LONGITUDINAL AND TRANSVERSE PERMITTIVITY, THE FORBIDDEN BAND AND OVERSCREENING

A static charge wave of wavevector k is imposed on a polar liquid, and the liquid answers with a charge wave of its own. The six problems below find the size of that answer from equilibrium fluctuations, show which permittivities it allows, and compare two descriptions of polarisation in a model of acetonitrile. Stop at each "Predict" and commit yourself to an answer before reading on.

Conventions. The liquid is classical, homogeneous, isotropic and in equilibrium at temperature T in a periodic volume V. It consists of neutral, rigid molecules carrying point charges. SI units are used. A field f(r) has the transform f(k) = ∫ f(r) exp(−ik·r) dr, so f(r) = (1/V) Σ f(k) exp(ik·r). The wavenumber is k = |k| > 0, and k_B is the Boltzmann constant. Angle brackets denote averages without an applied field. The limit k → 0 is taken after V → ∞.

PROBLEM 1. From charge fluctuations to ε_L

An external charge density ρ_ext(k) acts on the liquid. Define the longitudinal permittivity by 1/ε_L(k) = ρ_tot(k)/ρ_ext(k), where ρ_tot = ρ_ext + ρ_ind. Express ε_L through the charge structure factor S_qq(k) = ⟨|ρ(k)|²⟩/V of the undisturbed liquid.

Predict: will the induced wave have the same sign as the external one, or the opposite sign?

Solution. Poisson's equation gives the external potential

φ_ext(k) = ρ_ext(k)/(ε₀k²).

The added energy is

H′ = ∫ ρ(r) φ_ext(r) dr = (1/V) Σ_q ρ(−q) φ_ext(q).

To first order in H′, the Boltzmann factor changes the mean of ρ(k) by −⟨ρ(k)H′⟩/(k_BT), because ⟨ρ(k)⟩ = 0 in the homogeneous liquid. Homogeneity also removes every term with q ≠ k. Hence

ρ_ind(k) = −[S_qq(k)/(k_BT)] φ_ext(k) = −[S_qq(k)/(ε₀k_BT k²)] ρ_ext(k).

The sign is opposite. Name the bracket F(k):

F(k) = S_qq(k)/(ε₀k_BT k²).

Then ρ_tot = (1 − F)ρ_ext, and therefore

1 − 1/ε_L(k) = F(k).

F is the induced charge, with its sign reversed, per unit of external charge. The interactions between molecules are already contained in S_qq.

PROBLEM 2. From charge to polarisation, and the transverse partner

Write F through a polarisation M(k), the transform of P(r). Then find the permittivity ε_T(k) for a field perpendicular to k.

Predict: does the charge density fix all of M(k), or one part of it?

Solution. Give each molecule a reference point R and let its charge q_a sit at R + d_a. Build the polarisation along straight lines from R to the charges:

M(k) = Σ q_a d_a ∫₀¹ exp[−ik·(R + t d_a)] dt,

where the sum runs over all charges of all molecules. Multiply by k and integrate over t:

k·M(k) = i Σ q_a exp(−ik·R) [exp(−ik·d_a) − 1].

The last term cancels within each neutral molecule. What remains is k·M(k) = iρ(k), or ρ(k) = −ik·M(k). With M_L = k·M/k this gives |ρ(k)|² = k²|M_L(k)|², so

1 − 1/ε_L(k) = ⟨|M_L(k)|²⟩/(ε₀V k_BT).

The charge density fixes M_L. It does not fix the part perpendicular to k, since a divergence-free addition to P leaves ρ unchanged. For that part the straight-line convention is needed.

Now let M_T be one Cartesian component perpendicular to k, and let a static transverse field E_T couple to it through the energy −∫ P·E_T dr, which serves here as the definition of the coupling.

Predict: what replaces the 1/ε_L on the left-hand side?

The first-order argument of Problem 1 gives

P_T(k) = [⟨|M_T(k)|²⟩/(V k_BT)] E_T(k).

The electrostatic field made by a polarisation wave is −k(k·P)/(ε₀k²). It is parallel to k, so it adds nothing to E_T. The applied transverse field is therefore the total one, and D_T = ε₀E_T + P_T = ε₀ε_T E_T yields

ε_T(k) − 1 = ⟨|M_T(k)|²⟩/(ε₀V k_BT).

The two formulas differ because a longitudinal wave makes a field that opposes it, while a transverse wave makes none.

PROBLEM 3. The long-wave limit

Assume that the response of P to the total field is short-ranged, so that its transform is continuous at k = 0. Compare the longitudinal and transverse fluctuations there.

Predict: if the two permittivities become equal, do the two fluctuations become equal as well?

Solution. In an isotropic liquid the permittivity tensor is

ε_ij(k) = ε_T(k) δ_ij + [ε_L(k) − ε_T(k)] k_i k_j/k².

The factor k_i k_j/k² depends on the direction from which k approaches zero. Continuity demands one limit for all directions, so its coefficient must vanish:

ε_L(0) = ε_T(0) = ε.

Divide the two fluctuation formulas, for ε ≠ 1:

⟨|M_T|²⟩/⟨|M_L|²⟩ → (ε − 1)/(1 − 1/ε) = ε.

The fluctuations stay different. For ε = 5, the scaled transverse value is 4 and the longitudinal value is 4/5. If both transverse components are summed, the ratio is 2ε.

PROBLEM 4. Which values can ε_L take?

Use the fact that F is a mean square divided by positive quantities.

Predict: before doing any algebra, sketch ε_L = 1/(1 − F) as F rises from 0 through 1. Which interval on the ε_L axis does your curve miss?

Solution. F is finite and F ≥ 0. Go through the cases:

• F = 0 gives ε_L = 1.
• 0 < F < 1 gives ε_L > 1.
• F → 1 from below gives ε_L → +∞.
• F → 1 from above gives ε_L → −∞.
• F > 1 gives ε_L < 0.

The interval 0 < ε_L < 1 would need F = 1 − 1/ε_L < 0, which a mean square forbids. The endpoint ε_L = 0 would need an infinite F. So the forbidden band is 0 ≤ ε_L < 1.

The pole lies where F equals 1, and the negative branch lies where F exceeds 1. At the pole nothing diverges in the liquid's answer to the external charge: ρ_ind = −ρ_ext is finite, and the total wave vanishes. Beyond the pole the induced wave is larger than the external wave and opposite to it, so ρ_tot has the sign opposite to ρ_ext. This is overscreening. The inequality F ≥ 0 sets no upper bound of 1 on F, so it permits a negative ε_L.

The transverse formula has a different consequence. Its right-hand side is also non-negative, but it equals ε_T − 1 directly, so ε_T ≥ 1 at every k.

PROBLEM 5. One molecule, two polarisations

Consider n molecules per volume, each with charges q_a at positions z_a on a straight axis, with Σq_a = 0 and dipole moment μ = Σq_a z_a. The full charge polarisation is that of Problem 2. The dipole-only polarisation puts all of μ at the reference point z = 0. Find the longitudinal fluctuations of both for molecules that are independent of each other and randomly oriented.

Predict: at short wavelengths, which of the two descriptions lets the fluctuation die away?

Solution. Let u be the cosine of the angle between the axis and k. It is uniformly distributed between −1 and 1. Apart from the common phase exp(−ik·R), one molecule has

full: m = (i/k) Σ q_a exp(−ikz_a u),
dipole-only: m_d = μu.

Since ⟨u²⟩ = 1/3, the scaled dipole-only fluctuation does not depend on k:

A = n⟨m_d²⟩/(ε₀k_BT) = nμ²/(3ε₀k_BT).

For the full polarisation, ⟨cos(kdu)⟩ = sin(kd)/(kd), so

s(k) = n⟨|m|²⟩/(ε₀k_BT) = [n/(ε₀k_BT k²)] Σ_ab q_a q_b sin(kd_ab)/(kd_ab),

with d_ab = |z_a − z_b| and the ratio set to 1 for a = b.

The correlation between the two descriptions will be needed too. With ⟨u sin(xu)⟩ = j₁(x) = (sin x − x cos x)/x²,

c(k) = n⟨m_d m*⟩/(ε₀k_BT) = [nμ/(ε₀k_BT k)] Σ_a q_a j₁(kz_a).

Check long waves first. Neutrality gives Σ_ab q_a q_b = 0 and Σ_ab q_a q_b d_ab² = −2μ². Expanding sin(kd)/(kd) = 1 − k²d²/6 + … then gives s(0) = A. Likewise j₁(x) = x/3 + … gives c(0) = A. The descriptions agree at k → 0.

At large k, the terms with a ≠ b fade for separated sites, and s(k) approaches nΣq_a²/(ε₀k_BT k²), which tends to zero. The dipole-only value stays at A. The full charge polarisation is the one that dies away.

PROBLEM 6. A model of acetonitrile

Represent acetonitrile, CH₃CN, by three collinear point charges: one for the methyl group, one for the carbon next to it and one for the nitrogen. The assumed charges are +0.2e, +0.2e and their negative sum −0.40e. The assumed spacings are 1.5 Å from methyl to carbon and 1.2 Å from carbon to nitrogen. The reference point is the carbon. The assumed number density is 12 nm⁻³, and T = 300 K.

Let the molecules interact in a mean-field model: each responds as an independent molecule to the external field plus the mean field of the others. In that mean field the Coulomb law is multiplied by w(k) = exp(−b²k²), with an assumed smearing length b = 0.5 Å. Since w(0) = 1, the long-range Coulomb law is intact. Find F for the full charge polarisation and the corresponding quantity F_d for the dipole-only polarisation of the same liquid. What does each say about overscreening?

Predict: A is far from zero for a strongly polar molecule. Will the long-wave F exceed 1 because A does?

Solution, step 1: the full polarisation. Let p = P_L/ε₀ be the response to an external longitudinal field E. The mean field of the other molecules is −wp, so

p = s(E − wp), which gives F = p/E = s/(1 + sw).

At k → 0 this is A/(1 + A), which is below 1. The opposing field has answered the prediction: no. The long-wave permittivity is ε_L(0) = 1 + A. A transverse wave makes no mean field, and one transverse component of a random dipole also has mean square μ²/3, so ε_T(0) − 1 = A. The transverse-to-longitudinal ratio is A(1 + A)/A = 1 + A = ε, as Problem 3 requires.

The inputs give μ = 3.75 D, A = 17.0 and ε = 18.0. These are values of the model, not of the real liquid.

Step 2: the dipole-only polarisation. Apply an auxiliary field E_d that couples to m_d alone. The molecules still interact through their full charges. The two responses obey

p = cE_d − swp,
p_d = AE_d − cwp.

Solve the first for p = cE_d/(1 + sw) and insert it in the second:

F_d = p_d/E_d = A − wc²/(1 + sw).

By the first-order argument of Problem 1, F_d is the scaled fluctuation ⟨|M_d,L|²⟩/(ε₀V k_BT) of the dipole-only polarisation.

Predict: at large k, where w and s both vanish, where do F and F_d go?

F tends to 0 and F_d tends to A.

Step 3: the numbers. The last column shows what one would read as a permittivity on putting F_d in place of F.

k (Å⁻¹) | F | ε_L = 1/(1 − F) | F_d | 1/(1 − F_d)
0.2 | 0.953 | 21.2 | 0.969 | 32.0
1 | 1.16 | −6.23 | 1.84 | −1.19
2 | 1.72 | −1.40 | 8.72 | −0.129
3 | 1.71 | −1.41 | 16.7 | −0.0636
4 | 1.45 | −2.22 | 17.0 | −0.0624
6 | 0.538 | 2.17 | 17.0 | −0.0624

Step 4: locate the poles. From F = s/(1 + sw), the condition F = 1 is s(1 − w) = 1. F crosses 1 upwards at k = 0.516 Å⁻¹ and downwards at k = 4.70 Å⁻¹. At the tabulated points between these crossings ε_L is negative. At k = 2 Å⁻¹, for instance, the total charge wave is −0.716 times the external one: the liquid has reversed its sign.

The return to positive ε_L at short wavelengths can be proved with a bound. Since |sin x/x| ≤ 1 and w > 0,

F < s ≤ n(Σ|q_a|)²/(ε₀k_BT k²).

The right-hand side is below 1 for k > 7.33 Å⁻¹, so no overscreening is possible in this model beyond that wavenumber.

The dipole-only quantity first behaves similarly. It passes 1 at k = 0.299 Å⁻¹, a smaller wavenumber than for the full polarisation. At large k, however, it approaches A > 1, and the apparent permittivity approaches 1/(1 − A) = −0.0624. This negative tail is not overscreening. Problem 1 ties ε_L to the charge density, and Problem 2 ties the charge density to the full M_L. A point dipole has no internal length over which its charges can fall out of step with the wave, so its fluctuation cannot die away.

The plot below shows F and F_d against k on a logarithmic vertical scale, for the model liquid at T = 300 K with b = 0.5 Å and the charges, spacings and density assumed above. F rises above 1 and falls back below it at short wavelengths, whereas F_d crosses 1 only once and levels off at A = 17.0.

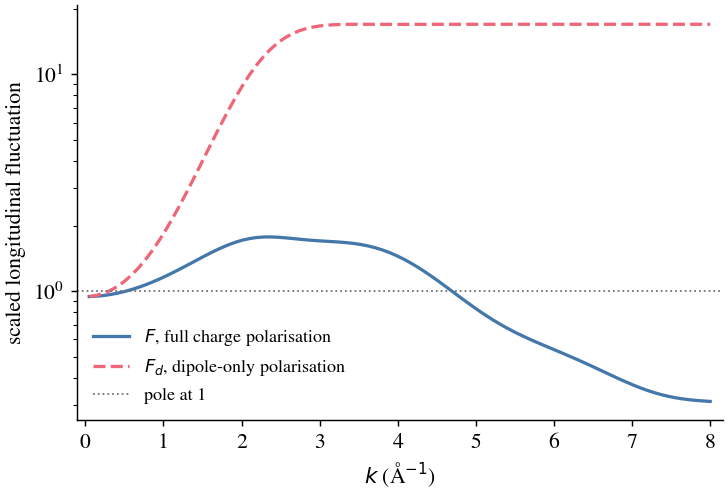

Both descriptions give the same ε at k → 0. At finite k, the full charge polarisation yields ε_L of the three-site liquid: positive at long waves, negative at the tabulated points between the two poles, and positive again at short waves, with the band 0 ≤ ε_L < 1 left empty throughout.